END-OF-RANGE INTERSTITIAL EXCESS FROM RECOIL DISPLACEMENT

Premises and conventions

Depth x is measured from the wafer surface into the silicon. An implant of dose Φ (ions per area) knocks lattice atoms off their sites. V(x) is the number of such displacements per volume, added up over the whole implant before any recombination. Each displacement leaves a vacancy at its starting point and puts an interstitial where the atom lands.

The material turns amorphous wherever V exceeds a critical density N_c. The amorphous layer reaches from the surface to the interface depth x_a, so that V(x_a) = N_c, and V falls with depth at x_a. Three further premises fix the bookkeeping:

• V is proportional to dose, V(x) = Φ g(x), where g is the number of displacements per ion and per unit depth.
• Regrowth turns the amorphous layer into crystal without leftover interstitials or vacancies.
• Beyond x_a, defects disappear by pair recombination alone, and none cross the interface.

The quantity sought is Q, the number of interstitials per area that remain beyond x_a after all vacancies there have recombined.

Problem 1. The strip that supplies the surplus

Every displaced atom lands deeper than its starting point by the same distance d, with 0 < d < x_a. Leave out the implanted ions for now. Express the surplus Q_rec beyond x_a through V.

Solution

One recombination event removes one interstitial and one vacancy. The difference of their numbers beyond x_a therefore stays what it was before recombination, and it can be read from the initial profiles.

The vacancy profile is V(x). The interstitial profile is the same curve moved deeper, V(x − d). Hence

Q_rec = ∫ from x_a to ∞ of [V(x − d) − V(x)] dx.

Put y = x − d in the first term. Its lower limit becomes x_a − d, and the two integrals cancel from x_a onward:

Q_rec = ∫ from x_a − d to x_a of V(y) dy.

The surplus consists of the atoms that started in a strip of thickness d just inside the amorphous layer and landed in the crystal. Atoms that started beyond x_a stay beyond x_a and bring their own vacancies into the count, so they add nothing.

If V falls throughout the strip, its values there lie between N_c and V(x_a − d). This gives the bounds

d N_c < Q_rec < d V(x_a − d).

Problem 2. Small shift and dose

Expand Q_rec to second order in d. Which part depends on dose?

Solution

Define the decay length of the damage at the interface,

L = −V(x_a)/V′(x_a) = −g(x_a)/g′(x_a) > 0.

At a distance t inside the interface, V(x_a − t) = N_c (1 + t/L) + terms of order t². Integrating over t from 0 to d gives

Q_rec = N_c d + N_c d²/(2L) + terms of order d³.

The first term contains neither Φ nor the shape of the profile. With d and N_c fixed, the recoil part is independent of dose to first order in d.

The reason lies in the moving interface. At a fixed depth x, the number of atoms carried across a plane is d V(x) to first order, which grows in proportion to Φ. The interface is no fixed plane: a higher dose pushes it to the new depth at which V equals N_c, and the strip moves along with it.

If L varies with depth, dose enters at second order through L, because L is taken at x_a and x_a moves with dose. The second term is small against the first when d is small against 2L.

Problem 3. Displacements that differ from atom to atom

Now let the depth change s vary from atom to atom, with a probability density p(s) that is the same at all depths. Negative s means motion toward the surface. Let the mean be ⟨s⟩ = d and the mean square ⟨s²⟩ = r². What replaces the result of Problem 2?

Solution

Atoms with a given s > 0 contribute the integral of V from x_a − s to x_a, as in Problem 1. For s < 0 the same expression has its limits reversed and is negative. It then counts atoms that leave the crystal beyond x_a and leave their vacancies behind.

For either sign, the expansion is N_c s + N_c s²/(2L) + terms of order s³. Averaging over p(s) gives

Q_rec = N_c d + N_c r²/(2L) + terms of third order in s.

The first-order part contains the mean displacement, with backward motion counted as negative. The second-order part contains the mean square. Since r² = d² + (variance of s), a spread raises the second-order part above its value for a rigid shift.

A small mean shift is therefore not enough for the first term to dominate. The condition is

r² ≪ 2 L d.

In the symmetric case d = 0, the first-order term vanishes and N_c r²/(2L) remains. It is positive because more atoms start on the shallow side of the interface than on the deep side.

Problem 4. A shift that changes with depth

Let all atoms starting at x move by the same distance d(x), with d(x) > 0 and 1 + d′(x) > 0, so that atoms keep their order in depth. Which value of d belongs in the formula?

Solution

Let x* be the starting point of the atoms that land exactly at x_a:

x* + d(x*) = x_a.

Atoms that start between x* and x_a cross the interface. The strip has thickness y = x_a − x*, and y = d(x_a − y). Write d_a and d_a′ for the shift and its derivative at x_a. To second order,

y = d_a − d_a d_a′.

Inserting this thickness into the expansion of Problem 2 gives

Q_rec = N_c d_a [1 − d_a′ + d_a/(2L)] + terms of third order.

Here d and d′ are counted as small quantities of the same order. The first-order term is N_c d_a, so the shift needed is the one at the interface.

The distance between the centroids of the full interstitial and vacancy profiles is a different quantity, namely the average of d(x) weighted with V(x) over all depths. The two agree for a constant shift. For a varying shift, a centroid difference taken from a simulated cascade can misstate the surplus.

Problem 5. Adding the stopped ions

Each ion that stops beyond x_a takes a lattice site and thereby adds one interstitial. Let f(x) be the probability density of the stopping depth, and let F(x) be the integral of f from x to ∞. Find the total surplus and the change of its ion part with dose.

Solution

The number of ions per area that stop beyond the interface is Φ F(x_a). With a constant shift d, the total is

Q = N_c d + Φ F(x_a) + terms of order d².

The ion part contains the dose beyond the interface, not the full implanted dose. Two effects compete in it: more ions arrive, but the interface moves deeper and leaves a smaller fraction of them beyond it.

Differentiate the interface condition Φ g(x_a) = N_c with respect to Φ:

g(x_a) + Φ g′(x_a) dx_a/dΦ = 0, hence dx_a/dΦ = L/Φ.

Since F′ = −f, the ion part changes as

d[Φ F(x_a)]/dΦ = F(x_a) − L f(x_a).

It rises with dose if F(x_a)/f(x_a) exceeds L, and falls if it is smaller.

Exponential tails make this explicit. Let g fall as exp(−x/λ_V) and f as exp(−x/λ_ion) in the depth range concerned. Then L = λ_V and F/f = λ_ion, and

Φ F(x_a) ∝ Φ^(1 − λ_V/λ_ion).

With equal decay lengths, the ion part is independent of dose too. With a longer ion tail it grows, but more slowly than the dose.

Problem 6. Gaussian profiles

Let one ion produce ν displacements, distributed as a Gaussian with centre x_V and standard deviation σ_V. Let the stopping depths form a Gaussian with centre R_p and standard deviation σ_ion. The parts of both curves at x < 0 are counted as lost through the surface. Find x_a, L and the ion part.

Solution

The displacement density is

V(x) = Φ ν/(√(2π) σ_V) · exp[−(x − x_V)²/(2σ_V²)].

Its peak reaches N_c at the threshold dose

Φ_th = √(2π) σ_V N_c/ν.

For Φ > Φ_th, the condition V(x_a) = N_c has its deeper solution at

x_a = x_V + σ_V u, with u = √[2 ln(Φ/Φ_th)].

The logarithmic derivative of the Gaussian is −(x − x_V)/σ_V², so that

L = σ_V²/(x_a − x_V) = σ_V/u.

The total surplus for a rigid shift, to second order in d, becomes

Q = N_c d [1 + u d/(2σ_V)] + (Φ/2) erfc[(x_a − R_p)/(√2 σ_ion)].

In this model the second-order recoil term depends on dose through u alone, that is, through the square root of a logarithm.

Problem 7. Pre-amorphisation of silicon with 30 keV germanium

Three wafers receive germanium at 30 keV with doses of 5 × 10¹⁴, 1 × 10¹⁵ and 2 × 10¹⁵ cm⁻². The model uses these assumed parameters:

• fraction of the ion energy spent on atomic collisions: 0.75
• displacement energy E_d: 15 eV
• critical displacement density N_c: 5 × 10²¹ cm⁻³
• damage profile: x_V = 17 nm, σ_V = 10 nm
• ion profile: R_p = 27 nm, σ_ion = 10 nm
• recoil shift d: 0.5 nm

Find the interface depth and the surplus for each dose. Then test the effect of a spread in the displacements.

Solution

(a) Displacements per ion. The Norgett–Robinson–Torrens formula, for a damage energy E_D above 5E_d/2, reads ν = 2E_D/(5E_d). Here E_D = 22.5 keV, which gives ν = 600 displacements per ion.

(b) Interface. The threshold dose is Φ_th = 2.09 × 10¹³ cm⁻². All three doses exceed it. At the lowest dose V(0) already exceeds N_c, so the amorphous layer reaches the surface in all three cases. The interface depths are:

Lowest dose: x_a = 42.2 nm
Middle dose: x_a = 44.8 nm
Highest dose: x_a = 47.2 nm

(c) Recoil part. The first-order value is the same for all three wafers:

N_c d = 2.50 × 10¹⁴ cm⁻².

The full strip integral of Problem 1 includes all higher orders in d. Together with the ion part it gives, in cm⁻²:

Lowest dose: recoils 2.66 × 10¹⁴, ions 3.21 × 10¹³, total 2.98 × 10¹⁴
Middle dose: recoils 2.68 × 10¹⁴, ions 3.74 × 10¹³, total 3.06 × 10¹⁴
Highest dose: recoils 2.70 × 10¹⁴, ions 4.33 × 10¹³, total 3.13 × 10¹⁴

In this model the recoil part exceeds the ion part at each of the three doses.

(d) Dependence on dose. From the lowest to the highest dose, Φ grows by a factor of 4. The recoil part grows by a factor of 1.013, the ion part by 1.35 and the total by 1.05. The surplus per implanted ion falls from 0.597 to 0.157.

The rise of the ion part agrees with the criterion of Problem 5. At the lowest dose, F(x_a) − L f(x_a) = 0.0144, which is positive: one more implanted ion per area adds this much to the number of ions beyond the interface.

The recoil part stays nearly flat, slightly above the first-order value N_c d, over the whole range of doses shown. The plot gives this part, the ion part and their total against the dose Φ, for germanium at 30 keV with a rigid shift d = 0.5 nm and the other parameters as listed above. The ion part rises slowly and remains well below the recoil part.

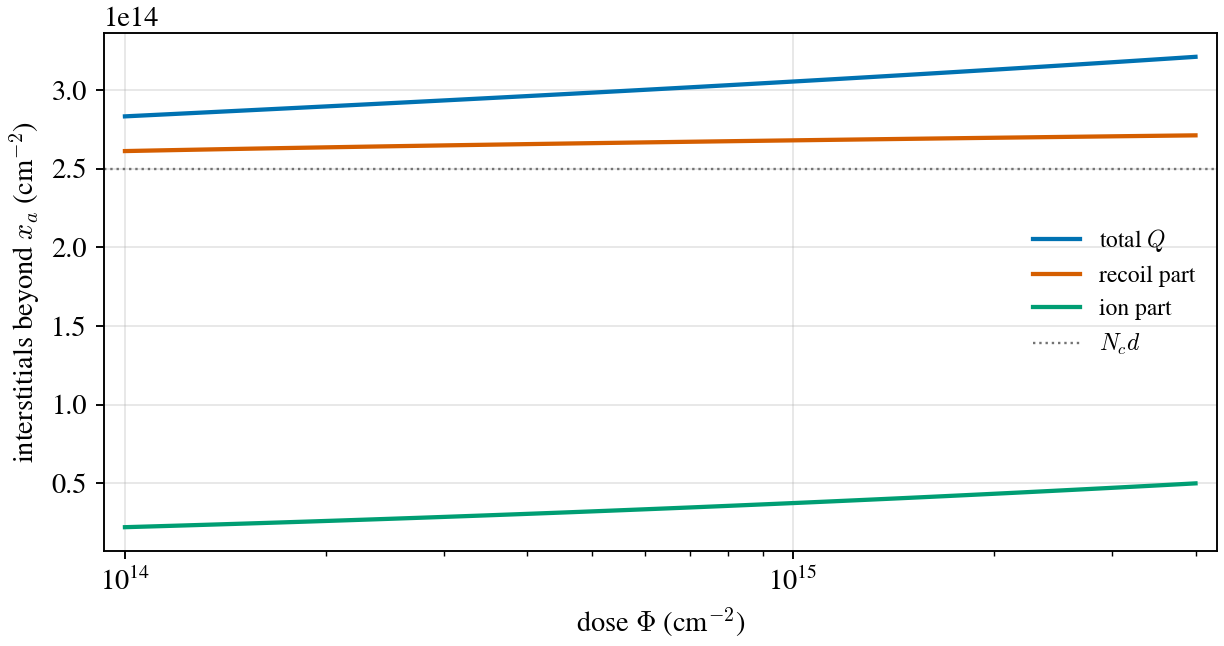

(e) Spread of displacements. Keep the mean d, and let s follow a Gaussian with an assumed root-mean-square value r = 1 nm. At the lowest dose L = 3.97 nm, so the second-order term relative to the first is

r²/(2Ld) = 0.252.

For the rigid shift the corresponding ratio is d/(2L) = 0.0630. The formula of Problem 3 gives a recoil part of 3.13 × 10¹⁴ cm⁻². Averaging the full strip integral over the Gaussian spread gives 3.19 × 10¹⁴ cm⁻². From the lowest to the highest dose, this averaged recoil part grows by a factor of 1.05, compared with 1.013 for the rigid shift.

(f) Use in dose control. Within this model, raising the dose from the lowest to the highest value deepens the amorphous layer by 5.00 nm and changes the total surplus for a rigid shift by 1.46 × 10¹³ cm⁻². The first-order recoil part N_c d does not respond to dose. It changes in proportion to the mean forward displacement at the interface and to the critical density.